# How the covalent ligand-field splitting responds to one change at a time

**Question.** A Co³⁺ ion ($3d^6$) sits in a regular octahedron of six oxygen ions, a model for a cobalt site in LaCoO₃ near the crossover from low to high spin. Predict the sign and size of the change in the covalent splitting $D\equiv 10Dq_{\rm cov}$, and the high-spin fraction at 300 K, when

- **(a)** all six bonds are shortened by 1 % at fixed $p$–$d$ level separations;
- **(b)** all oxygen $p$ levels are lowered by 0.2 eV;
- **(c)** the $\pi$-type oxygen levels alone are lowered by 0.2 eV;
- **(d)** the $\pi$ hopping grows by 5 % at fixed $\sigma$ hopping;
- **(e)** the bonds are shortened as in (a), and both level separations rise with the compression.

## The splitting

**Student:** If I put no point charges around the ion, why should the $d$ levels split at all?

**Lecturer:** Because they hybridise with different oxygen orbitals. Take a one-electron model with five $d$ orbitals and eighteen oxygen $p$ orbitals, all orthonormal. The bare $d$ orbitals share one energy, which we call zero. The six $p$ orbitals that point along the bonds, the $\sigma$ orbitals, lie at $-\Delta_e$. The twelve that are perpendicular to the bonds, the $\pi$ orbitals, lie at $-\Delta_t$. Both separations are positive and independent of the occupation. The hopping between metal and oxygen is given by the Slater–Koster integrals $(pd\sigma)$ and $(pd\pi)$, which we take proportional to $\ell^{-7/2}$, with $\ell$ the bond length. We include no hopping between oxygens.

**Student:** That makes a $23\times23$ matrix. How can I predict anything from it?

**Lecturer:** It falls into blocks. Let every $\sigma$ orbital turn the same lobe towards the metal. Then $d_{x^2-y^2}$ couples with $\tfrac{\sqrt3}{2}(pd\sigma)$ to the two oxygens on the $x$ axis and with the opposite sign to the two on the $y$ axis. The orbital $d_{3z^2-r^2}$ couples with $(pd\sigma)$ to the two on the $z$ axis and with $-\tfrac12(pd\sigma)$ to the other four. Each $t_{2g}$ orbital couples with $\pm(pd\pi)$ to its own set of four $\pi$ orbitals.

So each $d$ orbital sees one normalised combination of oxygen orbitals. These five combinations are mutually orthogonal, and the remaining thirteen are nonbonding. The squared coupling $V^2$ to a combination is the sum of the squares of the individual hoppings:

$$V_e^2=3(pd\sigma)^2,\qquad V_t^2=4(pd\pi)^2 .$$

Here $e$ stands for $e_g$ and $t$ for $t_{2g}$, and we choose phases so that $V_e$ and $V_t$ are positive. In channel $c=e,t$ the block and its upper, antibonding eigenvalue are

$$H_c=\begin{pmatrix}0&V_c\\V_c&-\Delta_c\end{pmatrix},\qquad S_c=\frac{R_c-\Delta_c}{2},\qquad R_c=\sqrt{\Delta_c^2+4V_c^2}.$$

Both antibonding levels are pushed up. The splitting is the difference of the two shifts:

$$D=S_e-S_t=\frac{\sqrt{\Delta_e^2+12(pd\sigma)^2}-\Delta_e}{2}-\frac{\sqrt{\Delta_t^2+16(pd\pi)^2}-\Delta_t}{2}.\tag{1}$$

**Student:** For $V_c\ll\Delta_c$ I can expand the roots and get $S_c\simeq V_c^2/\Delta_c$, so

$$D\simeq\frac{3(pd\sigma)^2}{\Delta_e}-\frac{4(pd\pi)^2}{\Delta_t}\propto\ell^{-7}\tag{2}$$

at fixed separations. Isn't the answer to (a) simply a rise of 7 %?

**Lecturer:** Check the condition first. We assume $(pd\sigma)=$ −1.5 eV, $(pd\pi)=$ 0.7 eV, $\Delta_e=$ 3 eV and $\Delta_t=$ 4 eV at the starting bond length $\ell_0$. Every number that follows belongs to this model, not to the real compound. The ratio $V_c/\Delta_c$ is 0.87 in the $e_g$ channel and 0.35 in the $t_{2g}$ channel. Equation (1) gives $S_e=$ 1.50 eV, $S_t=$ 0.441 eV and $D=$ 1.06 eV, whereas (2) gives 1.76 eV. For these parameters we have to differentiate (1) itself.

## One rule for all five changes

**Student:** Is there a way to see the derivatives of those roots without working through each case?

**Lecturer:** They are fixed by the oxygen weight $w_c$ of the antibonding state. Its eigenvector is proportional to $(V_c,S_c)$, and the eigenvalue equation reads $S_c(S_c+\Delta_c)=V_c^2$. With $R_c=2S_c+\Delta_c$ this gives

$$w_c=\frac{S_c^2}{S_c^2+V_c^2}=\frac{S_c}{R_c}=\frac12\left(1-\frac{\Delta_c}{R_c}\right).$$

The weight rises from $0$ towards $\tfrac12$ as $V_c/\Delta_c$ grows. Differentiating $S_c$,

$$\frac{\partial S_c}{\partial\Delta_c}=-w_c,\qquad V_c\frac{\partial S_c}{\partial V_c}=\frac{2V_c^2}{R_c}=2(1-w_c)S_c .$$

The first relation says that the antibonding level follows a shift of the oxygen level in proportion to its oxygen content. To first order in any small change,

$$\delta D=2(1-w_e)S_e\frac{\delta V_e}{V_e}-2(1-w_t)S_t\frac{\delta V_t}{V_t}-w_e\,\delta\Delta_e+w_t\,\delta\Delta_t.\tag{3}$$

In our model $w_e=$ 0.250 and $w_t=$ 0.0904.

## Predictions

**Student:** Start with (a). Compression raises both antibonding levels. Why should their difference grow?

**Lecturer:** Both couplings obey $\delta V_c/V_c=-\tfrac72\,\delta\ell/\ell$, so each shift has its own local exponent,

$$n_c=-\frac{\partial\ln S_c}{\partial\ln\ell}=7(1-w_c).$$

It lies between $\tfrac72$ and $7$, so the two exponents differ by less than a factor of two. Our $S_e$ is more than twice $S_t$. Hence $n_eS_e>n_tS_t$: the $e_g$ level rises faster, and $D$ grows. For the size, write $\delta D=-nD\,\delta\ell/\ell$, with

$$n=\frac{n_eS_e-n_tS_t}{S_e-S_t}=n_e-(n_t-n_e)\frac{S_t}{D}.\tag{4}$$

We have $n_e=$ 5.25 and $n_t=$ 6.37, which give $n=$ 4.78. The prediction for (a) is $\delta D=$ +50.7 meV.

**Student:** Your $n$ is smaller than both channel exponents. Shouldn't it lie between them?

**Lecturer:** It would for a sum of the shifts, but $D$ is a difference. The $t_{2g}$ channel is the less mixed one, so $n_t>n_e$. The term we subtract therefore grows faster in relative terms, and the second form of (4) puts $n$ below $n_e$. Your exponent $7$ is recovered when both weights tend to zero. Here the slope of (2) would predict +123 meV, more than twice as much.

**Student:** In (b) every oxygen level moves by the same amount. Why doesn't that cancel between the channels?

**Lecturer:** Because the two antibonding states contain different amounts of oxygen. Both levels follow the oxygen levels down, and the $e_g$ level follows more closely, since $w_e>w_t$. So the splitting shrinks. With $\delta\Delta_e=\delta\Delta_t=\delta\Delta$, equation (3) gives

$$\delta D=-(w_e-w_t)\,\delta\Delta ,$$

which is −31.9 meV.

**Student:** So less mixing gives less splitting. Then (c) should be negative too, and (d), with more mixing, positive?

**Lecturer:** Both signs are the other way round, because mixing in the $\pi$ channel pushes up the *lower* of the two antibonding levels. In (c) the $\pi$ orbitals move away, the $t_{2g}$ level drops, and the $e_g$ level stays where it is. The splitting opens by $\delta D=w_t\,\delta\Delta_t=$ +18.1 meV.

In (d) the stronger $\pi$ hopping pushes the $t_{2g}$ level up towards the $e_g$ level. The splitting closes: $\delta D=-2(1-w_t)S_t\,\delta V_t/V_t=$ −40.1 meV. To get the sign you have to ask which channel gains the mixing.

**Student:** I still distrust (a). If the ions move, why should the level separations stay fixed?

**Lecturer:** That was a premise, and (e) drops it. Let both separations change by $\delta\Delta=-\lambda\,\delta\ell/\ell_0$, with an assumed $\lambda=$ 10 eV. Compression now raises the hopping, as in (a), and raises the separations, as in (b). The two effects oppose each other:

$$\delta D=-\left[nD-\lambda(w_e-w_t)\right]\frac{\delta\ell}{\ell_0}.$$

The bracket changes sign at $\lambda^*=nD/(w_e-w_t)=$ 31.7 eV. Our $\lambda$ is below that, so the splitting still grows, by +34.7 meV. The effective exponent falls to 3.28.

## From the splitting to the spin state

**Student:** All these changes are a few percent of $D$. How can they matter for the spin state?

**Lecturer:** The spin state depends on a small difference between two large energies. Fill the bonding and nonbonding levels, and distribute six electrons over the antibonding ones. Add an exchange energy $-J$ for each pair of parallel spins among these six, counted in the state of largest spin projection. We assume $J=$ 0.5 eV and hold it fixed.

The low-spin singlet $t_{2g}^6$ has three electrons of each spin, so it has $3+3=6$ parallel pairs. The high-spin quintet $t_{2g}^4e_g^2$ has five electrons of one spin, so it has $10$ pairs, and it costs two promotions across $D$. The spin gap is

$$G=E_{\rm HS}-E_{\rm LS}=2D-4J.\tag{5}$$

At the starting point $G=$ 117 meV. Since $\delta G=2\,\delta D$, a relative change of $D$ reappears in $G$ multiplied by $2D/G=$ 18.0.

**Student:** What about promoting just one electron?

**Lecturer:** The triplet $t_{2g}^5e_g^1$ has $6+1=7$ parallel pairs and lies at $D-J=G/2+J$ above the singlet. That is above both other levels whenever $|G|<2J$, which holds in all our cases. For the thermal average we adopt a two-level model of singlet and quintet, with independent octahedra whose bond length is imposed from outside.

The quintet has five spin states and three choices of orbital for its minority electron, so its degeneracy is $15$. The Boltzmann distribution gives the high-spin fraction $x$:

$$\frac{x}{1-x}=15\,e^{-G/k_BT}.\tag{6}$$

At the start $x=$ 13.8 %. Any change multiplies the ratio in (6) by $e^{-2\delta D/k_BT}$. The scale against which to judge $\delta D$ is therefore $k_BT/2=$ 12.9 meV, and all five predicted changes exceed it in magnitude. Cases (a), (c) and (e) should deplete the high-spin state, and (b) and (d) should fill it.

## The calculation

**Student:** Those were first-order estimates. Do they survive if I put the changed parameters straight into (1)?

**Lecturer:** Here are both. The predicted columns use (3) for $\delta D$ and then (5) and (6). The calculated columns use (1) with the finite change and then (5) and (6).

| Case | $\delta D$ predicted (meV) | $\delta D$ calculated (meV) | $G$ calculated (meV) | $x$ predicted (%) | $x$ calculated (%) |
|---|---|---|---|---|---|
| Start | 0 | 0 | 117 | – | 13.8 |
| (a) shorter bonds | +50.7 | +51.8 | 221 | 0.317 | 0.290 |
| (b) all $p$ levels lower | −31.9 | −31.3 | 54.7 | 65.4 | 64.4 |
| (c) $\pi$ levels lower | +18.1 | +17.4 | 152 | 3.80 | 3.99 |
| (d) stronger $\pi$ hopping | −40.1 | −40.8 | 35.8 | 78.1 | 79.0 |
| (e) shorter bonds, larger separations | +34.7 | +35.8 | 189 | 1.08 | 0.992 |

Every predicted sign is confirmed, and each predicted $\delta D$ lies within 5 % of the calculated one.

**Student:** In (b) and (d) most of the ions are high spin, yet $G$ is still positive. Has the ground state changed or not?

**Lecturer:** It has not. By (6), the quintet holds the majority as soon as $G<k_BT\ln15=$ 70.0 meV, because of its degeneracy. The ground state changes at $G=0$, that is, at $D=2J$.

**Student:** Then I can predict how to get there with the bond length. Compression opened the gap, so I need to stretch. At fixed separations, setting $\delta D=2J-D$ in $\delta D=-nD\,\delta\ell/\ell_0$ gives

$$\frac{\delta\ell}{\ell_0}\simeq\frac{D-2J}{nD},$$

which is 1.16 %.

**Lecturer:** Solving $D(\ell)=2J$ with the full equation (1) gives 1.19 %. For a regular octahedron with hopping proportional to $\ell^{-7/2}$, fixed level separations and fixed $J$, that stretch takes the model from a low-spin to a high-spin ground state.

How much does this crossing depend on keeping the separations fixed? The plot shows $D$ from (1) against the change of bond length, with the ground state high spin below the line $2J=$ 1.0 eV: at fixed separations the curve stays close to its first-order estimate and crosses that line at a stretch of 1.19 %. If the separations follow the bond length as in (e), with $\lambda=$ 10 eV, the curve is flatter, and you need a larger stretch to change the ground state.

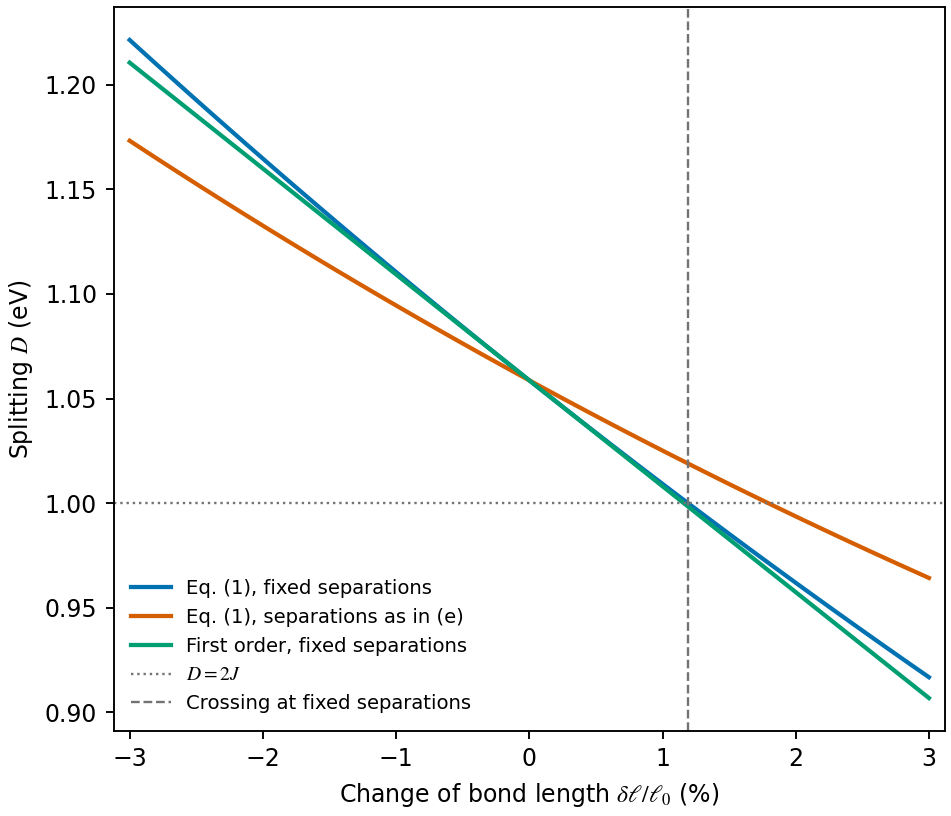

